\section*{Oxide nuclei on a heating ramp: limits and scaling of the growth-rate bound}

\subsection*{1. Premises and dimensionless groups}

Spherical oxide precipitate, radius $r$, in silicon. Concentrations count oxygen atoms per volume: $C_O$ in the matrix far away, $C_O^*$ at equilibrium with a flat interface, $C_p$ in the oxide. Premises:
\begin{itemize}
\item quasi-steady diffusion with diffusivity $D$, local equilibrium at the interface, $C_p$ much larger than the dissolved concentrations;
\item no strain energy, constant interface energy $\sigma$, no depletion of $C_O$.
\end{itemize}

The interface raises the chemical potential per oxygen atom by $2\sigma/(C_p r)$. The concentration at the interface is therefore
\begin{equation}
C(r)=C_O^*\,e^{\ell/r},\qquad \ell=\frac{2\sigma}{C_p k_BT}.
\end{equation}
The diffusion field around a sphere gives the flux $D[C_O-C(r)]/r$ at the interface. Mass balance:
\begin{equation}
\frac{dr}{dt}=\frac{D\,[C_O-C(r)]}{C_p\,r}.
\end{equation}

Linearise, $C(r)\simeq C_O^*(1+\ell/r)$, and set $s=C_O/C_O^*-1>0$. Then
\begin{equation}
\frac{dr}{dt}=\frac{A}{r}\left(1-\frac{r_c}{r}\right),\qquad
A=\frac{D(C_O-C_O^*)}{C_p},\qquad r_c=\frac{\ell}{s}.
\end{equation}

Dimensions: $A$ is length$^2$/time, and so is $G=d(r_c^2)/dt$. The linearised problem has two groups,
\begin{equation}
u=\frac{r}{r_c},\qquad \varepsilon=\frac{G/A}{2}.
\end{equation}
A bound on $G$ must have the form $G\le \text{number}\times A$. Dimensional analysis leaves the number open.

\subsection*{2. The bound}

Hold $u$ constant. Then $d(r^2)/dt=u^2G$, while the growth law gives $d(r^2)/dt=2(1-1/u)A$. Equate:
\begin{equation}
\varepsilon=p(u),\qquad p(u)=\frac{u-1}{u^3},\qquad p'(u)=\frac{3-2u}{u^4}.
\end{equation}
The maximum lies at $u=3/2$, where $p=4/27$. Hence
\begin{equation}
\boxed{\;\frac1A\,\frac{d(r_c^2)}{dt}\le\frac{8}{27},\qquad r=\tfrac32\,r_c\ \text{at the limit.}\;}
\end{equation}

The inequality is necessary at each instant, even if $A$ drifts. If $A$ and $G$ are locally constant, it is also sufficient: a root $u$ of $\varepsilon=p(u)$ then stays a root.

Stability, for $G>0$ and $\tau=\ln r_c^2$ (up to a constant):
\begin{equation}
\frac{du}{d\tau}=\frac u2\left[\frac{p(u)}{\varepsilon}-1\right].
\end{equation}
For $0<\varepsilon<4/27$ there are two roots, $1<u_-<3/2<u_+$. The bracket is positive between them and negative outside. So $u_+$ attracts and $u_-$ repels: nuclei that start above $u_-r_c$ keep up, those below it are overtaken.

\subsection*{3. Regimes of the rate $\varepsilon$}

Here $A$ and $G>0$ are constant.

\textbf{Slow, $\varepsilon\to0$.} Iterate $u=1+\varepsilon u^3$ for the lower root and $u=\varepsilon^{-1/2}\sqrt{1-1/u}$ for the upper:
\begin{equation}
u_-=1+\varepsilon+3\varepsilon^2+\dots,\qquad
u_+=\varepsilon^{-1/2}-\tfrac12+O(\varepsilon^{1/2}).
\end{equation}
With $r_c^2=Gt$ the upper branch gives $r^2/(At)\simeq2$, which is growth without a curvature term.

\textbf{Just below the limit}, $\varepsilon=\frac{4}{27}(1-\delta)$. Since $p''(3/2)=-32/81$,
\begin{equation}
u_\pm=\tfrac32\pm\tfrac{\sqrt3}{2}\sqrt\delta+O(\delta).
\end{equation}

\textbf{Just above the limit}, $\varepsilon=\frac{4}{27}(1+\eta)$. No root is left, but $u$ moves slowly near $3/2$. With $x=u-3/2$, $dx/d\tau\simeq-(\frac34\eta+x^2)$. The passage takes
\begin{equation}
\Delta\tau=\int_{-\infty}^{\infty}\frac{dx}{\frac34\eta+x^2}=\frac{2\pi}{\sqrt{3\eta}}
\end{equation}
to leading order. During it $r_c^2$ grows by a factor whose logarithm is $\Delta\tau$.

\textbf{Fast, $\varepsilon\to\infty$.} The radius stays at its initial value $r_0$ to leading order, so $u\propto1/r_c$. For the correction use $d(r^2)/d(r_c^2)=(1-r_c/r)/\varepsilon$ with $r=r_0$ on the right. From $r_c=vr_0$ with $v<1$ until $r_c$ reaches $r_0$:
\begin{equation}
\frac{\Delta(r^2)}{r_0^2}=\frac1\varepsilon\int_v^1 2x(1-x)\,dx
=\frac1\varepsilon\left(\frac13-v^2+\frac{2v^3}{3}\right).
\end{equation}
A nucleus that starts at $r_0=\frac32r_c$ gains the fraction $7/(81\varepsilon)$.

The crossover between following and being overtaken is $\varepsilon=4/27$.

\subsection*{4. Regimes of the curvature parameter $\lambda$}

Keep the exponential in $C(r)$. The critical radius and the new group are
\begin{equation}
r_c=\frac{\ell}{\lambda},\qquad \lambda=\ln\frac{C_O}{C_O^*}=\ln(1+s).
\end{equation}
With $w=1/u$, a constant ratio requires
\begin{equation}
\frac GA=2w^2\,\frac{1-e^{-\lambda(1-w)}}{1-e^{-\lambda}}\le g_m(\lambda).
\end{equation}
Set the $w$-derivative to zero and write $q=\lambda(1-w)$. This gives $e^q=1+\lambda w/2$, and the maximum in parametric form:
\begin{equation}
\lambda=q+2(e^q-1),\qquad w_m=\frac{2(e^q-1)}{\lambda},\qquad
g_m=2w_m^2\,\frac{1-e^{-q}}{1-e^{-\lambda}}.
\end{equation}
$\lambda$ rises monotonically with $q$, so each $\lambda$ has one interior stationary point. The expression vanishes at $w=0$ and $w=1$ and is positive between, so the point is the maximum.

\begin{center}
\begin{tabular}{cccc}
$q$ & $\lambda$ & $u_m=1/w_m$ & $g_m$\\ \hline
1/2 & 1.80 & 1.39 & 0.491\\
1 & 4.44 & 1.29 & 0.768\\
2 & 14.8 & 1.16 & 1.29
\end{tabular}
\end{center}

\textbf{Small $\lambda$.} Here $\lambda=3q+q^2+\dots$, and expansion in $q$ gives
\begin{equation}
g_m=\frac{8}{27}\left(1+\frac\lambda3+\dots\right),\qquad
u_m=\frac32\left(1-\frac{\lambda}{18}+\dots\right).
\end{equation}
The linearised bound is the limit $\lambda\to0$.

\textbf{Large $\lambda$.} Now $e^q\simeq\lambda/2$ and $w_m=1-q/\lambda$:
\begin{equation}
g_m\simeq2\left[1-\frac2\lambda\left(\ln\frac\lambda2+1\right)\right],\qquad
u_m\simeq1+\frac{\ln(\lambda/2)}{\lambda}.
\end{equation}

\textbf{Between.} At fixed $w$ the logarithmic $\lambda$-derivative of the fraction in the constant-ratio condition is $[\phi(\lambda(1-w))-\phi(\lambda)]/\lambda$ with $\phi(x)=x/(e^x-1)$. As $\phi$ decreases, this is positive. So $g_m$ rises from $8/27$ to 2, and the linearised bound is a lower estimate of the full limit. Define the crossover by the geometric mean of the end values, $g_m=4/(3\sqrt3)$. It lies at $\lambda=$ 4.46.

\subsection*{5. From the bound to a ramp rate}

Heat at rate $\beta=dT/dt>0$. Let $C_O^*\propto e^{-E_s/k_BT}$, with constant $E_s$, and $h=E_s/k_BT$. Then $d\lambda/dT=-h/T$ and $\ell\propto1/T$, so
\begin{equation}
\frac{d\ln r_c}{dT}=\frac{h-\lambda}{\lambda T},\qquad
G=2r_c^2\beta\,\frac{h-\lambda}{\lambda T}.
\end{equation}
For $\lambda<h$, $G\le g_mA$ becomes $\beta\le\beta_m$:
\begin{equation}
\beta_m=B\,\frac{g_m(\lambda)\,\lambda^3(e^\lambda-1)}{2(h-\lambda)},\qquad
B=\frac{DC_O^*T}{C_p\ell^2}=\frac{DC_O^*C_pk_B^2T^3}{4\sigma^2}.
\end{equation}

Scaling and regimes:
\begin{itemize}
\item \textbf{$D$ and $\sigma$.} At fixed $\lambda$, $h$ and $T$, $\beta_m\propto D\,\sigma^{-2}$. These are pure powers without correction terms. A given ramp becomes followable above the diffusivity $D\beta/\beta_m$, or below the interface energy $\sigma\sqrt{\beta_m/\beta}$.
\item \textbf{Small $\lambda$.} A fourth power, with its first correction:
\begin{equation}
\beta_m=\frac{4B\lambda^4}{27h}\left[1+\left(\frac56+\frac1h\right)\lambda+\dots\right].
\end{equation}
The term $5/6$ is $1/3$ from $g_m$ plus $1/2$ from $e^\lambda-1$.
\item \textbf{Large $h$ at fixed $\lambda$ and $B$.} $\beta_m\propto h^{-1}(1+\lambda/h+\dots)$.
\item \textbf{$\lambda\to h$ from below.} $\beta_m$ diverges as $1/(h-\lambda)$, because $r_c$ becomes stationary in $T$. For $\lambda>h$ heating shrinks $r_c$ and the bound sets no upper ramp rate.
\end{itemize}

In the linearised law $r_c=\ell/s$, and the same differentiation gives
\begin{equation}
G=\frac{2r_c^2\beta}{T}\left[\frac{h(1+s)}{s}-1\right].
\end{equation}

\subsection*{6. Numbers: ramp through 800 $^\circ$C at 5 K/min}

Model silicon crystal. All material parameters are assumed, at $T=$ 1073.15 K:
\begin{itemize}
\item $D=$ 2 × 10⁻¹³ cm$^2$/s, $C_O^*=$ 10¹⁶ cm$^{-3}$, $C_p=$ 5 × 10²² cm$^{-3}$;
\item $\sigma=$ 0.5 J/m$^2$, $E_s=$ 1.5 eV.
\end{itemize}
They give $\ell=$ 1.35 nm, $h=$ 16.2 and $B=$ 0.141 K/min.

\textbf{Weakly supersaturated crystal}, assumed $C_O=$ 1.1 × 10¹⁶ cm$^{-3}$, so $s=$ 0.100. The linearised law gives:
\begin{center}
\begin{tabular}{ll}
critical radius $r_c$ & 13.5 nm\\
growth parameter $A$ & 4.00 × 10⁻⁷ nm$^2$/s\\
linearised limit of $G$ & 1.19 × 10⁻⁷ nm$^2$/s\\
imposed $G$ & 5.02 nm$^2$/s\\
ratio of the imposed $G$ to this limit & 4.24 × 10⁷\\
highest ramp rate that can be followed & 1.18 × 10⁻⁷ K/min
\end{tabular}
\end{center}
The imposed $G$ exceeds the limit, so no nucleus holds a constant ratio $r/r_c$ on this ramp. The full exponential law gives 1.16 × 10⁻⁷ K/min for the highest ramp rate, equal to the linearised value within one part in twenty.

Supersaturation ends where $\lambda=0$. Integrating $d\lambda/dT=-h/T$ with $h\propto1/T$ puts this point at a temperature higher by
\begin{equation}
\Delta T=\frac{\lambda T}{h-\lambda},
\end{equation}
here 6.34 K. The ramp covers it in 76.1 s.

\textbf{Crossover in oxygen content.} For $0<\lambda<h$ each factor of $\beta_m/B$, namely $g_m$, $\lambda^3$, $e^\lambda-1$ and $1/(h-\lambda)$, rises with $\lambda$. One crossover $\beta_m=\beta$ therefore exists. In this model it lies at
\begin{itemize}
\item $\lambda=$ 3.48, that is $C_O=$ 3.26 × 10¹⁷ cm$^{-3}$;
\item $g_m=$ 0.675, against $8/27=$ 0.296 in the linearised law;
\item $r_c=$ 0.388 nm and $r/r_c=$ 1.32 at the limit.
\end{itemize}
A sphere of this critical radius holds $\frac{4\pi}{3}r_c^3C_p=$ 12 oxygen atoms. The crossover is thus a result of the continuum model carried down to that size. Below this $C_O$ the ramp outruns the nuclei. Above it, as long as $\lambda<h$, two ratios $r/r_c$ satisfy the instantaneous condition for a constant ratio.

The highest ramp rate that can be followed climbs steeply with $C_O$ and, in the full exponential law, reaches the imposed 5 K/min only at the crossover. The linearised law nearly coincides with it at the weakly supersaturated end but lies well above it near the crossover, and so would put the crossover at too low an oxygen content. Both limits are plotted against $C_O$ at 800 $^\circ$C, with $D$, $C_O^*$, $C_p$, $\sigma$ and $E_s$ fixed at the values assumed above.

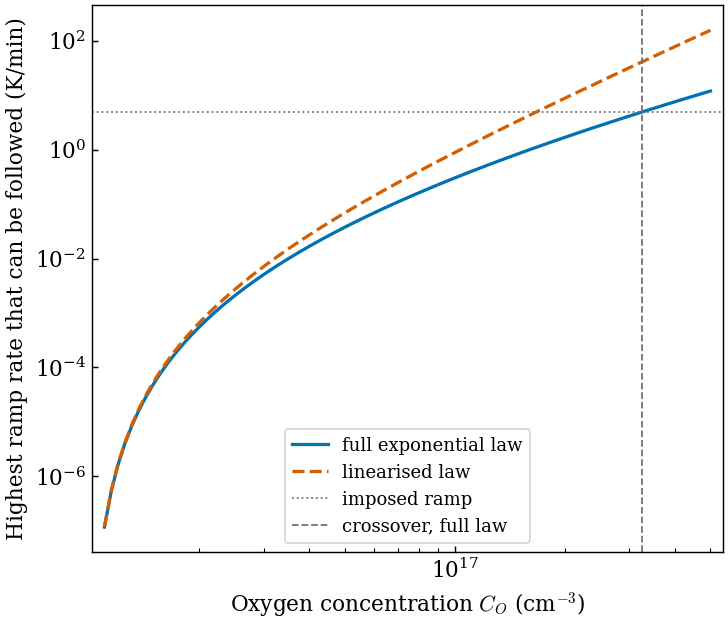

